\section*{Comments on slide-film damping with a finite gap}

\paragraph{The statement.}
A rigid plate of face area $A$ slides in its own plane with angular frequency $\omega$, parallel to a fixed wall at distance $d$. The gap holds a fluid of viscosity $\mu$ and density $\rho$. The damping coefficient of the face that looks at the wall is
\begin{equation}
c=\frac{\mu A}{D}\,\frac{\sinh 2z+\sin 2z}{\cosh 2z-\cos 2z},
\qquad z=\frac{d}{D},\qquad D=\sqrt{\frac{2\mu}{\rho\omega}} .
\label{eq:c}
\end{equation}
The wall is at $y=0$, the plate at $y=d$, and the plate velocity is $V(t)$ along $x$. In periodic motion the drag $F$ on this face is split as
\begin{equation}
F=-cV-m_a\dot V ,
\label{eq:split}
\end{equation}
so $c$ belongs to the part of the force in phase with velocity, and $m_a$ is an added mass.

\paragraph{On ``the flow obeys a diffusion equation''.}
Let the fluid be Newtonian with uniform $\mu$ and $\rho$, let the velocity be $u(y,t)$ along $x$, and let there be no pressure gradient along $x$. Then the divergence of the velocity is zero, and the convective term $u\,\partial u/\partial x$ vanishes because $u$ does not depend on $x$. What remains of the momentum balance is
\begin{equation}
\frac{\partial u}{\partial t}=\nu\,\frac{\partial^2u}{\partial y^2},\qquad \nu=\frac{\mu}{\rho},\qquad u(0,t)=0,\quad u(d,t)=V(t),
\label{eq:diff}
\end{equation}
where the boundary values express no slip. The equation is linear without any expansion in the amplitude.

\paragraph{On the sign of the drag.}
The normal that points from the plate into the gap is $-\hat y$. The fluid therefore pulls on the plate with
\begin{equation}
F=-\mu A\left.\frac{\partial u}{\partial y}\right|_{y=d}.
\label{eq:F}
\end{equation}

\section*{First derivation: complex amplitudes}

\paragraph{On ``the solution is a hyperbolic sine''.}
Write $V=\mathrm{Re}(\hat V e^{i\omega t})$ and $u=\mathrm{Re}(\hat u(y)e^{i\omega t})$. Equation \eqref{eq:diff} becomes $\hat u''=k^2\hat u$ with $k^2=i\omega/\nu=2i/D^2$. Since $(1+i)^2=2i$, one may take $k=(1+i)/D$; the other root gives the same flow. The boundary values select
\begin{equation}
\hat u(y)=\hat V\,\frac{\sinh ky}{\sinh kd},
\qquad
\hat F=-\mu A\,k\coth(kd)\,\hat V .
\label{eq:amp}
\end{equation}

\paragraph{On ``taking the real part''.}
In amplitudes, \eqref{eq:split} reads $\hat F=-(c+i\omega m_a)\hat V$. Hence $c=\mu A\,\mathrm{Re}[k\coth(kd)]$. Put $w=kd=(1+i)z$ and multiply numerator and denominator of $\coth w$ by $\sinh\bar w$. With $w+\bar w=2z$ and $w-\bar w=2iz$, the product formulas give
\begin{align}
\cosh w\,\sinh\bar w&=\tfrac12\left(\sinh2z-i\sin2z\right),\\
\sinh w\,\sinh\bar w&=\tfrac12\left(\cosh2z-\cos2z\right).
\end{align}
The second line is positive for $z>0$, so the division in \eqref{eq:amp} is allowed. It follows that
\begin{equation}
k\coth(kd)=\frac{1+i}{D}\,\frac{\sinh2z-i\sin2z}{\cosh2z-\cos2z}.
\end{equation}
The real part of $(1+i)(\sinh2z-i\sin2z)$ is $\sinh2z+\sin2z$, which proves \eqref{eq:c}. The imaginary part gives the companion result
\begin{equation}
\omega m_a=\frac{\mu A}{D}\,\frac{\sinh2z-\sin2z}{\cosh2z-\cos2z}.
\label{eq:ma}
\end{equation}

\section*{Second derivation: step response and a sum}

\paragraph{On the response to a sudden start.}
Let the fluid be at rest and let the plate velocity jump from 0 to 1 at time $s=0$. The flow is the linear profile plus decaying sine modes,
\begin{equation}
v(y,s)=\frac yd+\sum_{n=1}^{\infty}b_n\sin\frac{n\pi y}{d}\,e^{-\lambda_ns},
\qquad \lambda_n=\frac{\nu n^2\pi^2}{d^2}.
\end{equation}
Rest at $s=0$ requires
\begin{equation}
b_n=-\frac2d\int_0^d\frac yd\sin\frac{n\pi y}{d}\,dy=\frac{2(-1)^n}{n\pi}.
\end{equation}
At the plate $\cos n\pi=(-1)^n$ cancels the sign of $b_n$, and the gradient for $s>0$ is
\begin{equation}
G(s)=\frac1d\left[1+2\sum_{n=1}^{\infty}e^{-\lambda_ns}\right].
\end{equation}
The sum diverges at $s=0$, but its time integral is $\sum1/\lambda_n$, which converges because $\lambda_n$ grows as $n^2$. The stress spike of the step is thus integrable.

\paragraph{On ``superposing the steps''.}
Now let $V=V_0\sin\omega t$ for $t>0$, starting from rest. This motion is a succession of steps $\dot V\,dt$, so
\begin{equation}
F(t)=-\mu A\int_0^tG(s)\,\dot V(t-s)\,ds .
\end{equation}
The constant term in $G$ contributes $V(t)/d$ to the integral. In each modal term, replace the upper limit by infinity. The total error of the modal integrals is at most $V_0\omega e^{-\lambda_1t}\sum1/\lambda_n$, which tends to zero. The late-time integral is
\begin{equation}
\int_0^\infty V_0\omega\cos\omega(t-s)\,e^{-\lambda_ns}ds
=V_0\omega\,\frac{\lambda_n\cos\omega t+\omega\sin\omega t}{\lambda_n^2+\omega^2}.
\end{equation}
The sine is in phase with $V$. With $\omega/\lambda_n=2z^2/(n^2\pi^2)$ its coefficient yields
\begin{equation}
c=\frac{\mu A}{d}\left[1+2\sum_{n=1}^{\infty}\frac{\omega^2}{\omega^2+\lambda_n^2}\right]
=\frac{\mu A}{d}\sum_{n=-\infty}^{\infty}\frac{4z^4}{n^4\pi^4+4z^4}.
\label{eq:sum}
\end{equation}

\paragraph{On ``the series can be summed''.}
Let $f(s)=4z^4/(\pi^4s^4+4z^4)$, with $s$ now a complex variable. Integrate $\pi\cot(\pi s)f(s)$ around squares with corners $(N+\tfrac12)(\pm1\pm i)$. The cotangent is bounded on these squares uniformly in $N$, and $f$ falls as $|s|^{-4}$, so the integral tends to zero. The residues at the integers $n$ are $f(n)$. The other poles are $s_j=w_j/\pi$ with $w_j=(\pm1\pm i)z$, where $w_j^4=-4z^4$. Their residues are
\begin{equation}
\pi\cot(w_j)\,\frac{4z^4}{4\pi^4s_j^3}=\frac{z^4\cot w_j}{w_j^3}=-\frac{w_j\cot w_j}{4}.
\end{equation}
All residues add to zero. Because $w\cot w$ is even, the four poles form two equal pairs, and the pairs are complex conjugates. With $w=(1+i)z$,
\begin{equation}
\sum_{n=-\infty}^{\infty}f(n)=\mathrm{Re}\,(w\cot w),
\qquad
\cot w=\frac{\sin2z-i\sinh2z}{\cosh2z-\cos2z}.
\end{equation}
The real part is $z(\sinh2z+\sin2z)/(\cosh2z-\cos2z)$. Since $z/d=1/D$, \eqref{eq:sum} becomes \eqref{eq:c}.

\section*{Reading the result}

\paragraph{On the two limits.}
For small $z$ the numerator of the fraction in \eqref{eq:c} starts as $4z$ and the denominator as $4z^2$. Keeping the next terms gives
\begin{equation}
c=\frac{\mu A}{d}\left[1+\frac{4z^4}{45}+O(z^8)\right].
\end{equation}
For $z\to\infty$ at fixed $D$ the hyperbolic functions dominate and $c\to\mu A/D$. In the small-gap limit \eqref{eq:ma} gives $m_a\to\rho Ad/3$, one third of the fluid mass in the gap.

\paragraph{On ``$c$ passes from one limit to the other''.}
The passage is not monotone in $d$. Call the fraction in \eqref{eq:c} $\phi(z)$. Differentiation gives
\begin{equation}
\phi'(z)=-\frac{4\sinh2z\,\sin2z}{(\cosh2z-\cos2z)^2}.
\end{equation}
The minima lie at odd multiples of $\pi/2$, where $\phi=\tanh z$. The first is the lowest, so at fixed frequency the least damping occurs at $d=\pi D/2$ and equals $(\mu A/D)\tanh(\pi/2)$. At fixed $d$, by contrast, every term of the first sum in \eqref{eq:sum} grows with $\omega$, and so does $c$.

\paragraph{On numbers for a gyroscope mass.}
Consider a model tuning-fork mass of face area 0.25 mm$^2$ driven at 10 kHz in a model gas with assumed viscosity 1.8 × 10⁻⁵ Pa\,s and assumed density 1.2 kg/m$^3$. Then $D$ is 21.9 $\mu$m and $\mu A/D$ is 0.206 mg/s, where 1 mg/s equals 1 $\mu$N\,s/m. For three gaps, \eqref{eq:c} gives:

\begin{center}
\begin{tabular}{cccc}
$d$ ($\mu$m) & $z$ & $c$ (mg/s) & $\mu A/d$ (mg/s)\\ \hline
2 & 0.0915 & 2.25 & 2.25\\
20 & 0.915 & 0.239 & 0.225\\
200 & 9.15 & 0.206 & 0.0225
\end{tabular}
\end{center}

The least damping of this face is 0.189 mg/s, at a gap of 34.3 $\mu$m. In this model a recess deeper than that does not reduce the one-sided damping further.

The gap $d$ is varied in the plot, while the drive frequency stays at 10 kHz and the face area and gas properties keep the values above. The damping $c$ follows $\mu A/d$ in narrow gaps, falls below $\mu A/D$ to its minimum at 34.3 $\mu$m, and then rises back to that level, while $\mu A/d$ continues to fall.

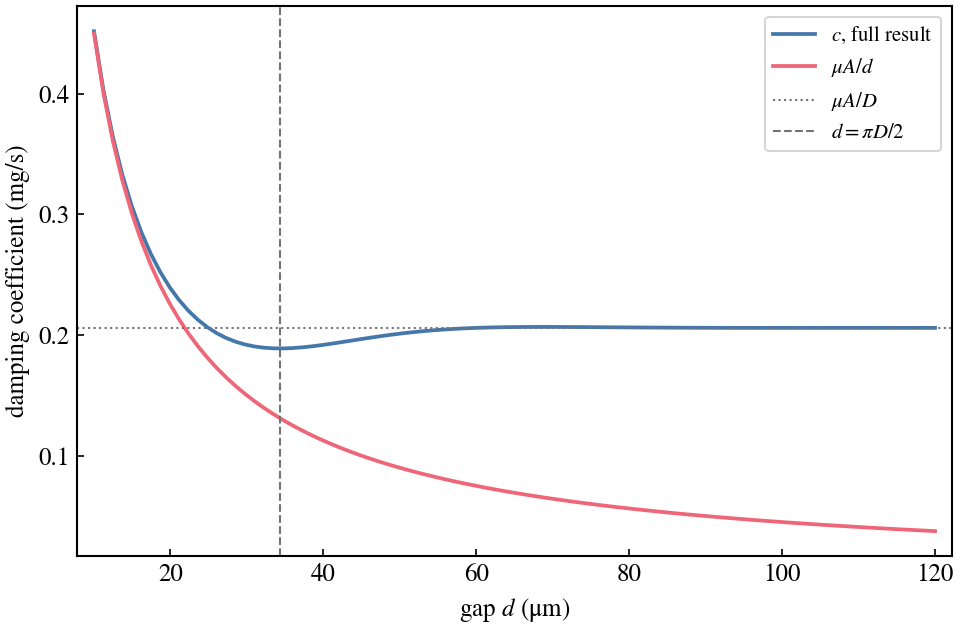

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes use \eqref{eq:diff} and \eqref{eq:F}: a Newtonian fluid with uniform properties, no slip at either surface, no pressure gradient along the motion, and a flow that depends on $y$ and $t$ alone. Edge flow and the drag on the other faces are outside the coefficient $c$.

\paragraph{The first route.}
It assumes that the flow is already periodic at the drive frequency. It needs no initial state and no expansion in modes.

\paragraph{The second route.}
It assumes a fluid initially at rest, a finite gap, the completeness of the sine modes on that gap, and superposition in time. It does not assume a periodic flow: the decay of the remainder at the rate $\lambda_1$ proves that the drag becomes periodic, and so supplies the premise of the first route for this start.